\section*{Density harmonics and the zero-momentum leg of the Lindhard function}

\paragraph{Premises and signs.}
The gas consists of non-interacting fermions of mass $m$, with two equally populated spin states and the dispersion $\varepsilon_k=\hbar^2k^2/2m$. It is infinite, three-dimensional and in equilibrium at temperature $T$. Its chemical potential $\mu$ is fixed unless a problem says otherwise. Each particle has the static potential energy
\begin{equation}
V=A\left(e^{i\mathbf q\cdot\mathbf r}+e^{-i\mathbf q\cdot\mathbf r}\right)=A\left(e^{iqz}+e^{-iqz}\right),
\label{eq:V}
\end{equation}
with $A$ real and the $z$ axis along $\mathbf q$. The density is written
\begin{equation}
n(z)=n_0+\sum_{\ell=-\infty}^{\infty}\delta n(\ell q)\,e^{i\ell qz},
\end{equation}
where $n_0$ is the density of the unperturbed gas. Since $V$ is even, $\delta n(-\ell q)=\delta n(\ell q)$, and for $\ell\ge1$ the amplitude of $\cos\ell qz$ is $2\delta n(\ell q)$. We abbreviate
\begin{equation}
E_q=\frac{\hbar^2q^2}{2m},\qquad x=\frac{q}{2k_F},\qquad
N(0)=\frac{mk_F}{\pi^2\hbar^2}=\frac{3n_0}{2E_F}.
\end{equation}
Here $k_F$ and $E_F=\hbar^2k_F^2/2m$ belong to the unperturbed gas at $T=0$, and the density of states $N(0)$ counts both spins. The derivations are made at $T>0$; a zero-temperature formula is the limit $T\to0$ of a coefficient in the expansion in $A$.

\subsection*{Note 1. Why the $\ell$th harmonic starts at order $A^\ell$}

\textbf{Problem.} Write the density as a contour integral over a one-dimensional Green function, and find the leading term of $\delta n(\ell q)$ for $\ell\ge1$.

\textbf{Solution.} The motion perpendicular to $z$ is free. Summing the Fermi function $f$ over spin and transverse wave vector gives a longitudinal state of energy $\varepsilon$ the weight
\begin{equation}
w(\varepsilon)=2\int\frac{d^2k_\perp}{(2\pi)^2}\,f(\varepsilon+\varepsilon_{k_\perp})
=\frac{mk_BT}{\pi\hbar^2}\ln\left(1+e^{(\mu-\varepsilon)/k_BT}\right).
\label{eq:w}
\end{equation}
Let $H$ be the longitudinal Hamiltonian and $G(z;\zeta)=\langle z|(\zeta-H)^{-1}|z\rangle$. Cauchy's formula gives
\begin{equation}
n(z)=\langle z|w(H)|z\rangle=\oint_C\frac{d\zeta}{2\pi i}\,w(\zeta)\,G(z;\zeta).
\label{eq:contour}
\end{equation}
The function $w$ is analytic in the strip $|\mathrm{Im}\,\zeta|<\pi k_BT$ and decays exponentially as $\mathrm{Re}\,\zeta\to+\infty$. We let $C$ run counterclockwise around the non-negative real axis at a distance $d<\pi k_BT$. For $2|A|<d$ it encloses the spectrum of $H$. The Born series in $V$ then converges on $C$, because $V$ has norm $2|A|$ and the free resolvent has norm $1/d$.

Each factor $V$ in that series, called a leg, transfers the wave vector $+q$ or $-q$. The shortest way to a total of $\ell q$ consists of $\ell$ legs $+q$, and longer ways add pairs $(+q,-q)$. Therefore
\begin{equation}
\delta n(\ell q)=A^\ell K_\ell+O(A^{\ell+2}),\qquad
K_\ell=\oint_C\frac{d\zeta}{2\pi i}\,w(\zeta)\,G_\ell(\zeta),
\label{eq:K}
\end{equation}
with
\begin{equation}
G_\ell(\zeta)=\int\frac{dk}{2\pi}\prod_{j=0}^{\ell}\frac{1}{\zeta-\varepsilon_{k+jq}},\qquad
G_0(\zeta)=-\sqrt{\frac{m}{2\hbar^2}}\;\frac{1}{\sqrt{-\zeta}}.
\label{eq:Gl}
\end{equation}
The square root is the principal one. No combinatorial factor appears, since $\ell$ identical legs form a single sequence.

\subsection*{Note 2. Each further leg costs one denominator}

\textbf{Problem.} Find a differential equation for $G(z;\zeta)$, and use it to obtain $G_\ell$ from $G_{\ell-1}$ without doing the integral over $k$.

\textbf{Solution.} For $\zeta$ outside the spectrum, let $u_+$ and $u_-$ be the solutions of $u''=Wu$, with $W=\frac{2m}{\hbar^2}(V-\zeta)$, that decay to the right and to the left. Their Wronskian is constant, so $G$ is a constant multiple of $P=u_+u_-$. Two differentiations give $P''=2(WP+u_+'u_-')$. Since $(u_+'u_-')'=WP'$, a third gives $P'''=4P'W+2PW'$, that is,
\begin{equation}
\frac{\hbar^2}{8m}\,G'''=(V-\zeta)\,G'+\frac{V'G}{2}.
\label{eq:ode}
\end{equation}
Collect the terms proportional to $A^\ell e^{i\ell qz}$. The part $Ae^{iqz}$ of $V$ multiplies harmonic $\ell-1$ of $G$ and contributes. The part $Ae^{-iqz}$ multiplies harmonic $\ell+1$ and first enters at order $A^{\ell+2}$. After division by $iq$,
\begin{equation}
-\frac{\ell^3E_q}{4}\,G_\ell=-\ell\zeta\,G_\ell+\left(\ell-1+\frac12\right)G_{\ell-1}.
\end{equation}
Solving for $G_\ell$ and iterating down to $G_0$ gives
\begin{equation}
G_\ell=\frac{2(2\ell-1)}{\ell}\,\frac{G_{\ell-1}}{4\zeta-\ell^2E_q}
=\binom{2\ell}{\ell}\,G_0\prod_{p=1}^{\ell}\frac{1}{4\zeta-p^2E_q},
\label{eq:rec}
\end{equation}
because the product of $2(2p-1)/p$ from $p=1$ to $\ell$ equals $(2\ell)!/(\ell!)^2$. The $p$th denominator vanishes at the energy of a free particle with $k=pq/2$, which is the condition for Bragg reflection of order $p$.

\subsection*{Note 3. The first step is the Lindhard function}

\textbf{Problem.} The static Lindhard function is defined by $\delta n(q)=A\chi_0(q)+O(A^3)$. Evaluate it at $T=0$ from Eq.~\eqref{eq:rec}.

\textbf{Solution.} By definition $\chi_0(q)=K_1$, so that
\begin{equation}
\chi_0(q)=\oint_C\frac{d\zeta}{2\pi i}\,\frac{2w(\zeta)\,G_0(\zeta)}{4\zeta-E_q}
=\mathcal P\!\int\frac{dk}{2\pi}\,\frac{2w(\varepsilon_k)}{4\varepsilon_k-E_q}.
\label{eq:chi}
\end{equation}
The second form follows on shrinking $C$ onto the real axis. Just above and below the positive axis $G_0=\mp i\pi\rho$, where $\rho$ is the one-dimensional density of states per spin. The two small semicircles around $\zeta=E_q/4$ thus cancel, and the principal value $\mathcal P$ remains.

At $T=0$ the weight is $w=(m/\pi\hbar^2)(E_F-\varepsilon)$ below $E_F$ and zero above. With $t=k/k_F$ and $E_q=4x^2E_F$,
\begin{equation}
\chi_0(q)=\frac{N(0)}{4}\,\mathcal P\!\int_{-1}^{1}\frac{1-t^2}{t^2-x^2}\,dt .
\end{equation}
The integrand equals $-1+(1-x^2)/(t^2-x^2)$, and
\begin{equation}
\mathcal P\!\int_{-1}^{1}\frac{dt}{t^2-x^2}=-\frac{L(x)}{x},\qquad
L(x)=\ln\left|\frac{1+x}{1-x}\right|.
\label{eq:L}
\end{equation}
Hence
\begin{equation}
\chi_0(q)=-N(0)\,F(x),\qquad F(x)=\frac12+\frac{1-x^2}{4x}\,L(x).
\label{eq:F}
\end{equation}
In this sign convention $\chi_0\to-N(0)$ as $q\to0$: the density falls where the potential energy is high.

\subsection*{Note 4. Why linear functions give the nonlinear response}

\textbf{Problem.} Express $K_\ell$ through $\chi_0(q),\dots,\chi_0(\ell q)$, and write out the second and third harmonics.

\textbf{Solution.} Since $E_{pq}=p^2E_q$, each denominator in Eq.~\eqref{eq:rec} is the denominator of Eq.~\eqref{eq:chi} at a multiple of $q$. For integers $1\le p\le r$ define
\begin{equation}
D_{p,r}=\oint_C\frac{d\zeta}{2\pi i}\,2w\,G_0\prod_{j=p}^{r}\frac{1}{4\zeta-j^2E_q}.
\end{equation}
For $r>p$ the first and last factors of the product separate according to
\begin{equation}
\frac{1}{(4\zeta-p^2E_q)(4\zeta-r^2E_q)}
=\frac{1}{(r^2-p^2)E_q}\left[\frac{1}{4\zeta-r^2E_q}-\frac{1}{4\zeta-p^2E_q}\right].
\end{equation}
The prefactor does not depend on $\zeta$ and comes out of the integral. This gives the harmonic generation recursion
\begin{equation}
D_{p,p}=\chi_0(pq),\qquad
D_{p,r}=\frac{D_{p+1,r}-D_{p,r-1}}{(r^2-p^2)E_q},\qquad
K_\ell=\frac12\binom{2\ell}{\ell}D_{1,\ell}.
\label{eq:D}
\end{equation}
For $\ell=2$ we have $K_2=3D_{1,2}$ and $D_{1,2}=[\chi_0(2q)-\chi_0(q)]/3E_q$, so to leading order
\begin{equation}
\delta n(2q)=A^2\,\frac{2m}{\hbar^2q^2}\left[\chi_0(2q)-\chi_0(q)\right].
\label{eq:second}
\end{equation}
For $\ell=3$ we have $K_3=10(D_{2,3}-D_{1,2})/8E_q$ and $D_{2,3}=[\chi_0(3q)-\chi_0(2q)]/5E_q$. Over a common denominator the prefactor is $1/12E_q^2$, and to leading order
\begin{equation}
\delta n(3q)=A^3\,\frac{m^2}{3\hbar^4q^4}\left[3\chi_0(3q)-8\chi_0(2q)+5\chi_0(q)\right].
\label{eq:third}
\end{equation}

For general $\ell$, expand the product in Eq.~\eqref{eq:rec} in partial fractions. With $j$ running from $1$ to $\ell$,
\begin{equation}
\prod_{j\ne p}(p^2-j^2)=(-1)^{\ell-p}\,\frac{(\ell-p)!\,(\ell+p)!}{2p^2},
\end{equation}
and the recursion has the closed solution
\begin{equation}
K_\ell=\frac{1}{(\ell!)^2E_q^{\ell-1}}\sum_{p=1}^{\ell}(-1)^{\ell-p}\,p^2\binom{2\ell}{\ell-p}\chi_0(pq).
\label{eq:closed}
\end{equation}
These steps used the parabolic dispersion, through Eq.~\eqref{eq:ode}, but not the form of $w$. Temperature and the number of transverse dimensions enter through $w$. Equations~\eqref{eq:D}--\eqref{eq:closed} therefore hold at any temperature and also in one and two dimensions, with the corresponding $\chi_0$.

\subsection*{Note 5. The powers of $1/q$ cancel}

\textbf{Problem.} Find the limit of $K_\ell$ as $q\to0$, and locate the wave vectors at which $K_\ell$ is singular at $T=0$.

\textbf{Solution.} On $C$ we have $|\zeta|\ge d$, so $E_q$ may be set to zero under the integral. Because $G_0\propto(-\zeta)^{-1/2}$, Eq.~\eqref{eq:rec} becomes
\begin{equation}
G_\ell\to\binom{2\ell}{\ell}\frac{G_0}{(4\zeta)^\ell}=\frac{(-1)^\ell}{\ell!}\,\frac{d^\ell G_0}{d\zeta^\ell}.
\end{equation}
Integrate Eq.~\eqref{eq:K} by parts $\ell$ times and use $\partial w/\partial\zeta=-\partial w/\partial\mu$:
\begin{equation}
\lim_{q\to0}K_\ell=\frac{(-1)^\ell}{\ell!}\,\frac{\partial^\ell n_0}{\partial\mu^\ell}.
\label{eq:local}
\end{equation}
These are the Taylor coefficients of the local density $n_0(\mu-V)$ in powers of $V$. At $T=0$, where $n_0\propto\mu^{3/2}$, they are $N(0)/4E_F$ for $\ell=2$ and $N(0)/24E_F^2$ for $\ell=3$. The series $F=1-x^2/3-x^4/15-\dots$ gives the same two values when inserted in Eqs.~\eqref{eq:second} and \eqref{eq:third}, since
\begin{align}
F(x)-F(2x)&=x^2+O(x^4),\\
3F(3x)-8F(2x)+5F(x)&=-8x^4+O(x^6).
\end{align}

The function $F$ is continuous at $x=1$, while its derivative
\begin{equation}
F'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}\,L(x)
\end{equation}
diverges there logarithmically. No coefficient in Eq.~\eqref{eq:closed} vanishes. At $T=0$ the coefficient $K_\ell$ is therefore finite but has an infinite slope at each of the wave vectors $q=2k_F/p$, with $p=1,\dots,\ell$.

Compared with the Lindhard function $K_1$, which falls monotonically in magnitude, $K_2$ and $K_3$ vary much more strongly with $q$, as the figure shows for the three-dimensional gas at $T=0$, with each coefficient divided by its limit at $q\to0$. The vertical lines mark $q=2k_F/p$ for $p=1,2,3$. The coefficient $K_2$ rises above its local-density value and peaks just beyond $x=1/2$, while $K_3$ peaks near $x=1/3$ and changes sign before $x=1/2$.

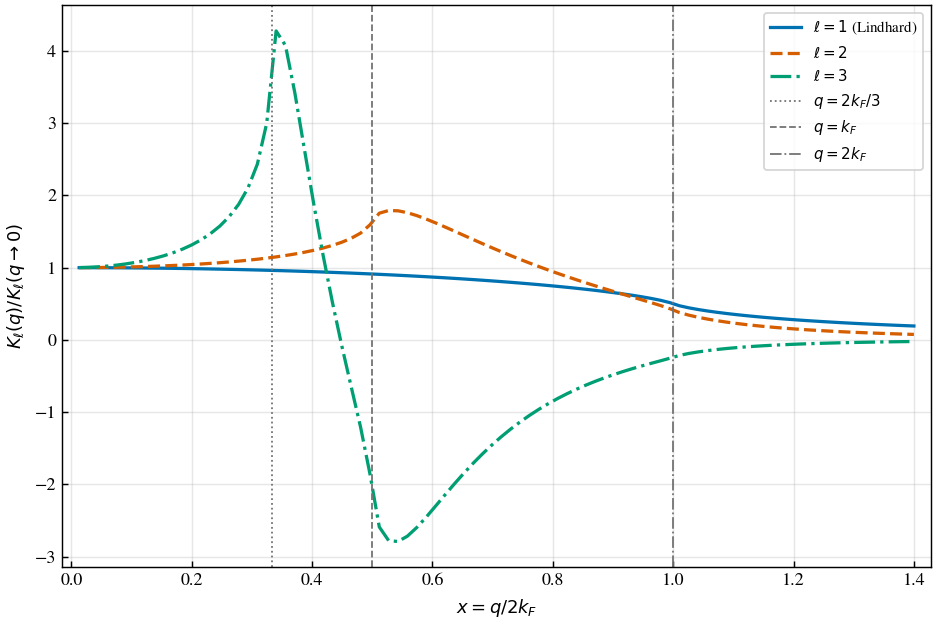

\subsection*{Note 6. A leg of zero momentum is a derivative}

\textbf{Problem.} Add a constant $U$ to the potential energy, with the gas in equilibrium at the same $\mu$. Find the term of $\delta n(q)$ proportional to $AU$, and evaluate it at $T=0$.

\textbf{Solution.} The constant raises every energy by $U$ and leaves the eigenfunctions unchanged. By Eq.~\eqref{eq:w} the weight depends on $\varepsilon-\mu$, so adding $U$ is the same as replacing $\mu$ by $\mu-U$. At order $A^\ell$,
\begin{equation}
\delta n(\ell q)=A^\ell K_\ell(\mu-U)=A^\ell\left[K_\ell-U\,\frac{\partial K_\ell}{\partial\mu}+O(U^2)\right].
\label{eq:shift}
\end{equation}
Inserting one static leg of zero momentum in all possible positions thus applies $-\partial/\partial\mu$ at fixed $q$. For $\ell=1$ the required term is $-AU\,\partial\chi_0/\partial\mu$.

To state this for a response kernel, write the second-order density at wave vector $Q$ as $\sum\chi_2(q_1,q_2)V_{q_1}V_{q_2}$. The sum runs over ordered pairs with $q_1+q_2=Q$, the kernel is symmetric, and the Fourier components are $V_{\pm q}=A$ and $V_0=U$. Then $\chi_2(q,q)=K_2$, whereas both $(q,0)$ and $(0,q)$ contribute to the term in $AU$. The zero-leg identity reads
\begin{equation}
2\chi_2(q,0)=-\frac{\partial\chi_0(q)}{\partial\mu}.
\label{eq:zero}
\end{equation}
Equation~\eqref{eq:w} gives $\partial w/\partial\mu=(m/\pi\hbar^2)f$, which becomes a step at $T=0$. Differentiating Eq.~\eqref{eq:chi} and using Eq.~\eqref{eq:L}, we obtain for the three-dimensional gas at $T=0$ and $x\ne1$
\begin{equation}
-\frac{\partial\chi_0}{\partial\mu}
=-\frac{N(0)}{4E_F}\,\mathcal P\!\int_{-1}^{1}\frac{dt}{t^2-x^2}
=\frac{N(0)}{2E_F}\,\frac{1}{2x}\ln\left|\frac{1+x}{1-x}\right|.
\label{eq:log}
\end{equation}
Differentiating Eq.~\eqref{eq:F} gives the same result. Both $N(0)\propto\mu^{1/2}$ and $x\propto\mu^{-1/2}$ vary, and they combine into $F-xF'=L/2x$. As $x\to0$ the ratio $L/2x$ tends to $1$, so $\chi_2(q,0)$ and $\chi_2(q,q)$ share the limit $N(0)/4E_F$. At $x=1$ Eq.~\eqref{eq:log} diverges, so the zero-temperature $\chi_0(2k_F)$ has no Taylor expansion in $U$.

\subsection*{Note 7. The zero leg as output, and fixed particle number}

\textbf{Problem.} Find the change of the mean density at order $A^2$ for $U=0$. Then find the shift of $\mu$ that keeps the mean density at $n_0$ for any $U$, and its effect on the harmonics.

\textbf{Solution.} Two sequences of legs return to the starting wave vector, $(+q,-q)$ and $(-q,+q)$. With $R_k=(\zeta-\varepsilon_k)^{-1}$, their contribution to the spatial mean of $G$ is $A^2$ times
\begin{equation}
\int\frac{dk}{2\pi}\,R_k^2\left(R_{k+q}+R_{k-q}\right)
=\int\frac{dk}{2\pi}\left(R_k^2R_{k+q}+R_kR_{k+q}^2\right)
=-\frac{\partial G_1}{\partial\zeta},
\end{equation}
where $k$ was shifted by $q$ in the second term. One integration by parts in Eq.~\eqref{eq:contour} gives
\begin{equation}
\delta n(0)=-A^2\,\frac{\partial\chi_0}{\partial\mu}+O(A^4).
\label{eq:mean}
\end{equation}
The same derivative thus appears whether the zero momentum belongs to the potential or to the density.

The mean density stays at $n_0$ to order $A^2$ if $(\delta\mu-U)\,\partial n_0/\partial\mu$ cancels Eq.~\eqref{eq:mean}. At $T=0$ we have $\partial n_0/\partial\mu=N(0)$, and for $x\ne1$
\begin{equation}
\delta\mu=U-\frac{A^2}{2E_F}\,\frac{L(x)}{2x}.
\label{eq:dmu}
\end{equation}
The constant $U$ drops out of $\mu+\delta\mu-U$, on which the harmonics depend. The remaining shift is of order $A^2$, and by Eq.~\eqref{eq:shift} it changes $\delta n(\ell q)$ at order $A^{\ell+2}$. The leading terms \eqref{eq:second} and \eqref{eq:third} are therefore the same at fixed particle number as at fixed chemical potential.

\subsection*{Note 8. Lithium-6 in a weak optical lattice}

\textbf{Problem.} Model a lithium-6 gas as two equally populated spin states, assumed non-interacting, untrapped and at $T=0$. The atomic mass is $6.015$~amu and the total density is $n_0=2\ \mu\mathrm m^{-3}$. A lattice of period $b=532$~nm is assumed to create the repulsive potential $V_L\cos^2k_Lz$, with $k_L=\pi/b$. Its depth is $V_L=0.1\,E_R$, where $E_R=\hbar^2k_L^2/2m$.

(a) At fixed mean density, find the leading terms of the first three harmonics and the shift of the chemical potential.

(b) Let a large unlit reservoir of density $n_0$ fix $\mu$ instead. Find the first harmonic and the mean density through second order in $V_L$.

\textbf{Solution.} The identity $\cos^2k_Lz=\tfrac12+\tfrac12\cos2k_Lz$ gives
\begin{equation}
q=2k_L,\qquad A=\frac{V_L}{4},\qquad U=\frac{V_L}{2},\qquad E_q=4E_R,
\end{equation}
so the lattice carries its own zero-momentum leg. The recoil energy is $E_R/h=29.3$~kHz. From $k_F=(3\pi^2n_0)^{1/3}=3.90\ \mu\mathrm m^{-1}$ we get $E_F/h=12.8$~kHz and $x=k_L/k_F=1.52$. The energy ratios are $A/E_F=0.0574$, $A/E_q=0.00625$ and $U/E_F=0.115$. Equations~\eqref{eq:L} and \eqref{eq:F} give
\begin{equation}
F(x)=0.161,\quad F(2x)=0.0371,\quad F(3x)=0.0163,\quad \frac{L(x)}{2x}=0.523.
\end{equation}

(a) Write $n(z)/n_0=1+\sum_{\ell\ge1}a_\ell\cos\ell qz$, so that $a_\ell=2\delta n(\ell q)/n_0$. With $N(0)=3n_0/2E_F$, Eqs.~\eqref{eq:F}, \eqref{eq:second} and \eqref{eq:third} give for the model gas
\begin{align}
a_1&=-\frac{3A}{E_F}\,F(x)=-2.77\,\%,\\
a_2&=\frac{3A^2}{E_FE_q}\left[F(x)-F(2x)\right]=133\ \mathrm{ppm},\\
a_3&=-\frac{A^3}{4E_FE_q^2}\left[3F(3x)-8F(2x)+5F(x)\right]=-0.312\ \mathrm{ppm},
\end{align}
where ppm means parts per million.

The alternating signs follow from Eq.~\eqref{eq:rec}. Since $x>1$, every occupied state has $4\varepsilon_k<E_q$, all $\ell$ denominators are negative, and $K_\ell$ has the sign $(-1)^\ell$. At the minima of the potential $\cos\ell qz=(-1)^\ell$, so the leading term of every harmonic adds density there.

By Eq.~\eqref{eq:dmu} the chemical potential rises by $U/h=1.46$~kHz through the uniform part of the lattice. The modulated part adds $(\delta\mu-U)/h=-11.0$~Hz.

(b) Now $\mu=E_F$ is fixed, and the uniform leg changes the density. Equations~\eqref{eq:shift} and \eqref{eq:log} give
\begin{equation}
\delta n(q)=A\chi_0(q)\left[1-\frac{U}{2E_F}\,\frac{L(x)}{2x\,F(x)}\right]+O(V_L^3).
\end{equation}
The second term changes the first harmonic by $-18.6\,\%$, to $a_1=-2.26\,\%$, still referred to the reservoir density $n_0$. Keeping $\chi_0(\mu-U)$ unexpanded sums any number of uniform legs at first order in $A$. The bracket is then replaced by $\eta F(x/\eta)/F(x)$, with $\eta=(1-U/E_F)^{1/2}$, and the change is $-17.9\,\%$.

The mean density contains the expansion of $n_0(\mu-U)$ and the zero-leg term \eqref{eq:mean}. Through second order in $V_L$,
\begin{equation}
\frac{\delta n(0)}{n_0}=-\frac32\,\frac{U}{E_F}+\frac38\left(\frac{U}{E_F}\right)^2
+\frac34\left(\frac{A}{E_F}\right)^2\frac{L(x)}{2x}=-16.6\,\%.
\end{equation}
The first two terms together, $-16.7\,\%$, describe atoms pushed into the reservoir by the uniform part of the lattice. The last term, $0.129\,\%$, describes atoms drawn back by its modulation.